# Brick-layer model and internal barrier-layer capacitance

**Goal.** A polycrystal of conducting grains with thin resistive boundaries, such as a MnZn ferrite in the Koops model, can show a permittivity far above that of either constituent. You will derive its impedance, its plateau permittivity and its relaxation time. At each **Predict** prompt, cover the lines below it and answer first.

## 1. Premises and conventions

- The grains are cubes of edge $D$ on a cubic lattice, separated by boundary layers of thickness $t$. Write $x=t/D$, with $x\ll 1$.
- Grain and boundary have conductivities $\sigma_g,\sigma_{gb}$ and real relative permittivities $\varepsilon_g,\varepsilon_{gb}$. All four are positive and independent of frequency.
- The response is linear, and the electric field is quasi-static (curl-free).
- The field is applied along one cube edge. Current runs in straight parallel paths along it, with no exchange between paths.
- Electrodes add no impedance. The sample has length $L$ and area $A$, each made of whole lattice periods.
- Fields vary with time $\theta$ as $e^{+i\omega\theta}$, so a capacitor has admittance $+i\omega C$.

Conduction and displacement current together give the current density $J=\kappa E$, with

$$\kappa_j=\sigma_j+i\omega\varepsilon_0\varepsilon_j,\qquad j=g,\,gb .$$

Charge conservation and Gauss's law make the total current divergence-free. Along a straight path, $J$ is therefore the same in every layer, even where charge collects at an interface.

## 2. From the brick to a series circuit

One lattice cell is a cube of edge $D+t$. It offers two kinds of path:

1. a column of area $D^2$, crossing a grain and then a boundary;
2. the side walls, of area $(D+t)^2-D^2$, made of boundary material throughout.

**Predict:** which quantities add in the column, and which add between column and walls?

In the column, $J$ is common and voltages add: $V=J(D/\kappa_g+t/\kappa_{gb})$. Column and walls share the voltage, so their currents add. Dividing the total current by the cell area and by the mean field $V/(D+t)$ gives

$$\kappa=\underbrace{\frac{1}{(1+x)\left(1/\kappa_g+x/\kappa_{gb}\right)}}_{\text{column}}+\underbrace{\left[1-\frac{1}{(1+x)^2}\right]\kappa_{gb}}_{\text{walls}} .$$

The ratio of the two terms is

$$\frac{\text{walls}}{\text{column}}=\frac{x(2+x)}{1+x}\left(\frac{\kappa_{gb}}{\kappa_g}+x\right).$$

Let $m$ be the larger of $\sigma_{gb}/\sigma_g$ and $\varepsilon_{gb}/\varepsilon_g$. Then

$$|\kappa_{gb}|^2=\sigma_{gb}^2+(\omega\varepsilon_0\varepsilon_{gb})^2\le m^2|\kappa_g|^2 .$$

Since also $(2+x)/(1+x)\le 2$, the magnitude of the ratio is at most $2x(m+x)$. We now add the premise $xm\ll1$, drop the walls, and replace $1+x$ by 1. What remains is

$$Z=\frac{L}{A\kappa}=\frac{L}{A}\left(\frac{1}{\kappa_g}+\frac{x}{\kappa_{gb}}\right).$$

**Predict:** what circuit does each term represent?

Take $\sigma_j$ out of each denominator. Each term becomes a resistor in parallel with a capacitor:

$$\boxed{Z=\frac{R_g}{1+i\omega R_gC_g}+\frac{R_{gb}}{1+i\omega R_{gb}C_{gb}}}$$

$$R_g=\frac{L}{A\sigma_g},\quad C_g=\frac{\varepsilon_0\varepsilon_gA}{L},\quad R_{gb}=\frac{xL}{A\sigma_{gb}},\quad C_{gb}=\frac{\varepsilon_0\varepsilon_{gb}A}{xL}.$$

Two ratios will be used below:

$$c\equiv\frac{C_g}{C_{gb}}=\frac{\varepsilon_g}{\varepsilon_{gb}}\frac{t}{D},\qquad \frac1r\equiv\frac{R_{gb}}{R_g}=\frac{\sigma_g}{\sigma_{gb}}\frac{t}{D}.$$

## 3. One relaxation from two RC elements

**Predict:** the impedance has two time constants. How many does the admittance $Y=1/Z$ have in its denominator?

Put $\tau_g=R_gC_g$, $\tau_{gb}=R_{gb}C_{gb}$ and $R_0=R_g+R_{gb}$. Over a common denominator,

$$Z=\frac{R_g(1+i\omega\tau_{gb})+R_{gb}(1+i\omega\tau_g)}{(1+i\omega\tau_g)(1+i\omega\tau_{gb})} .$$

The numerator is linear in $\omega$ and equals $R_0(1+i\omega\tau)$, where

$$\tau=\frac{R_g\tau_{gb}+R_{gb}\tau_g}{R_0}=\frac{R_gR_{gb}}{R_g+R_{gb}}(C_g+C_{gb}).$$

Hence there is one relaxation time:

$$Y=\frac{(1+i\omega\tau_g)(1+i\omega\tau_{gb})}{R_0(1+i\omega\tau)} .$$

Now separate the dc conductance, a capacitance $C_\infty$ and a relaxing part:

$$Y=\frac1{R_0}+i\omega C_\infty+\frac{i\omega(C_s-C_\infty)}{1+i\omega\tau}.$$

To find the coefficients, multiply both forms by $R_0(1+i\omega\tau)$ and compare powers of $i\omega$:

- Second power: $\tau_g\tau_{gb}=R_0\tau C_\infty$, so $C_\infty=\dfrac{C_gC_{gb}}{C_g+C_{gb}}$.
- First power: $\tau_g+\tau_{gb}=\tau+R_0C_s$. Inserting $\tau$ gives

$$C_s=\frac{R_g^2C_g+R_{gb}^2C_{gb}}{(R_g+R_{gb})^2}.$$

Subtracting the two capacitances yields

$$C_s-C_\infty=\frac{(R_gC_g-R_{gb}C_{gb})^2}{(R_g+R_{gb})^2(C_g+C_{gb})}\ge0 .$$

The step vanishes when $\tau_g=\tau_{gb}$. Otherwise the capacitance is larger at low frequency than at high frequency.

## 4. The permittivity and its plateau

Define the real relative permittivity of the sample by $\varepsilon'=L\,\mathrm{Im}\,Y/(\omega\varepsilon_0A)$. The dc conductance is real and drops out, leaving

$$\varepsilon'(\omega)=\varepsilon_\infty+\frac{\varepsilon_s-\varepsilon_\infty}{1+\omega^2\tau^2}.$$

Insert the circuit elements of section 2, using $R_g=rR_{gb}$ and $C_g=cC_{gb}$:

$$\varepsilon_s=\frac{\varepsilon_{gb}D}{t}\,\frac{1+r^2c}{(1+r)^2},\qquad \varepsilon_\infty=\frac{\varepsilon_g}{1+c},\qquad \tau=\frac{\varepsilon_0\varepsilon_{gb}D}{t\,\sigma_g}\,\frac{1+c}{1+r}.$$

The dropped walls can be checked here as well. They would add at most $2x\varepsilon_{gb}$ to $\varepsilon'$, while $\varepsilon'\ge\varepsilon_\infty$. Their share is thus at most $2x\varepsilon_{gb}/\varepsilon_\infty=2x(\varepsilon_{gb}/\varepsilon_g+x)$, which is small under the premises already made.

**Predict:** is $\sigma_{gb}\ll\sigma_g$ enough to give the plateau $\varepsilon_{gb}D/t$?

It is not. Try $\sigma_{gb}=x\sigma_g$, which is much smaller than $\sigma_g$. Then $r=1$, and $\varepsilon_s=(1+c)\varepsilon_{gb}D/(4t)$. The boundary is thin, so its conductivity must be low enough for its *resistance* to dominate. By the formula for $\varepsilon_s$, the plateau is close to $\varepsilon_{gb}D/t$ when $r\ll1$ and $r^2c\ll1$. To simplify $\tau$ and $\varepsilon_\infty$ as well, take $c\ll1$, which together with $r\ll1$ ensures $r^2c\ll1$. The three limits boxed below thus follow from two conditions:

$$r\ll1\iff\frac{\sigma_{gb}}{\sigma_g}\ll\frac tD,\qquad\qquad c\ll1\iff\frac{\varepsilon_g}{\varepsilon_{gb}}\ll\frac Dt .$$

With both satisfied,

$$\boxed{\varepsilon_s\simeq\varepsilon_{gb}\frac Dt,\qquad \tau\simeq\frac{\varepsilon_0\varepsilon_{gb}D}{t\,\sigma_g},\qquad \varepsilon_\infty\simeq\varepsilon_g}$$

The plateau occupies $\omega\tau\ll1$. The result has a direct reading: the boundaries carry the fraction $1/(1+r)$ of a dc voltage, hence nearly all of it, across a total thickness of about $xL$. The sample then stores charge like a capacitor of that reduced thickness. This is the internal barrier-layer capacitance.

## 5. Which activation energy does the relaxation show?

**Predict:** the boundaries supply the capacitance. Do they also set the temperature dependence of $\tau$?

Let $\beta=1/(k_BT)$ and take $\sigma_g\propto e^{-\beta E_g}$, $\sigma_{gb}\propto e^{-\beta E_{gb}}$. Prefactors, permittivities and dimensions are taken as independent of temperature. Then $r\propto\sigma_{gb}/\sigma_g\propto e^{-\beta(E_{gb}-E_g)}$, and

$$\frac{d\ln\tau}{d\beta}=-\frac{d\ln\sigma_g}{d\beta}-\frac{1}{1+r}\frac{dr}{d\beta}
=E_g+\frac{r(E_{gb}-E_g)}{1+r}=\frac{E_g+rE_{gb}}{1+r}.$$

For the dc resistance, $R_g$ and $R_{gb}$ grow with $\beta$ at the relative rates $E_g$ and $E_{gb}$, so

$$\frac{d\ln R_0}{d\beta}=\frac{R_gE_g+R_{gb}E_{gb}}{R_g+R_{gb}}=\frac{E_{gb}+rE_g}{1+r}.$$

As $r\to0$ at fixed energies, the relaxation time takes the activation energy of the **grain** conductivity, and the dc resistance takes that of the **boundary** conductivity. The reason is visible in the circuit: the boundary capacitance charges through the grain resistance.

## 6. Illustration: a model MnZn ferrite

Every parameter in this table is assumed, so the results belong to the model. The conductivities hold at 300 K.

| Assumed quantity | Grain | Boundary |
|---|---:|---:|
| Thickness along the field | 10 µm | 10 nm |
| Relative permittivity | 12 | 10 |
| Conductivity (S/m) | 1 | 10⁻⁵ |
| Activation energy (eV) | 0.1 | 0.3 |

**Check the conditions first.** Here $x=$ 0.00100, $r=$ 0.0100 and $c=$ 0.00120. All three are small, so the boxed limits apply.

**Predict:** estimate the plateau from $\varepsilon_{gb}D/t$ before reading on.

| Result | Limiting formula | With the factors in $r$ and $c$ |
|---|---:|---:|
| $\varepsilon_s$ | 1.00 × 10⁴ | 9800 |
| $\varepsilon_\infty$ | 12 | 12.0 |
| $\tau$ (ns) | 88.5 | 87.8 |

The relaxation frequency is $1/(2\pi\tau)=$ 1.81 × 10⁶ Hz. There $\omega\tau=1$, and $\varepsilon'$ lies halfway between its two limits, at 4907. The full cell of section 2, walls included, gives 4903 at the same frequency.

Compared with the model's $r=$ 0.0100, which gives a plateau of 9800, more conductive boundaries with $r=1$ and $r=10$ lower it to 2500 and 92.6, although $\sigma_{gb}\ll\sigma_g$ in all three cases. The curves show $\varepsilon'(\omega)$ from section 4, with only $\sigma_{gb}$ changed and all other parameters held at their table values for 300 K. As $r$ grows, the relaxation also moves to higher frequency, while the high-frequency limit stays the same.

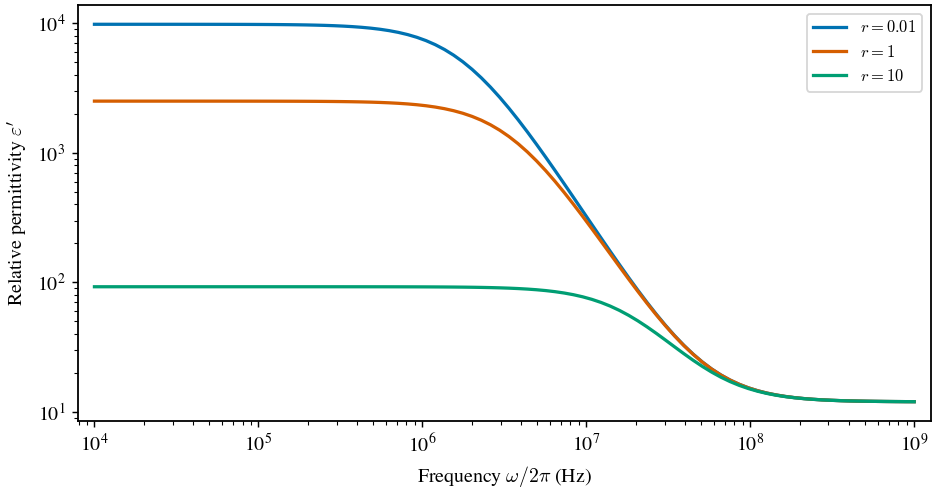

Now heat the model to 320 K. The relaxation time falls to 68.5 ns. The slope of $\ln\tau$ against $\beta$ between the two temperatures is 0.103 eV, close to the grain value. The dc resistance gives 0.297 eV, close to the boundary value. The large permittivity comes from the thin boundaries, while the temperature dependence of its relaxation time comes mainly from the grain conductivity.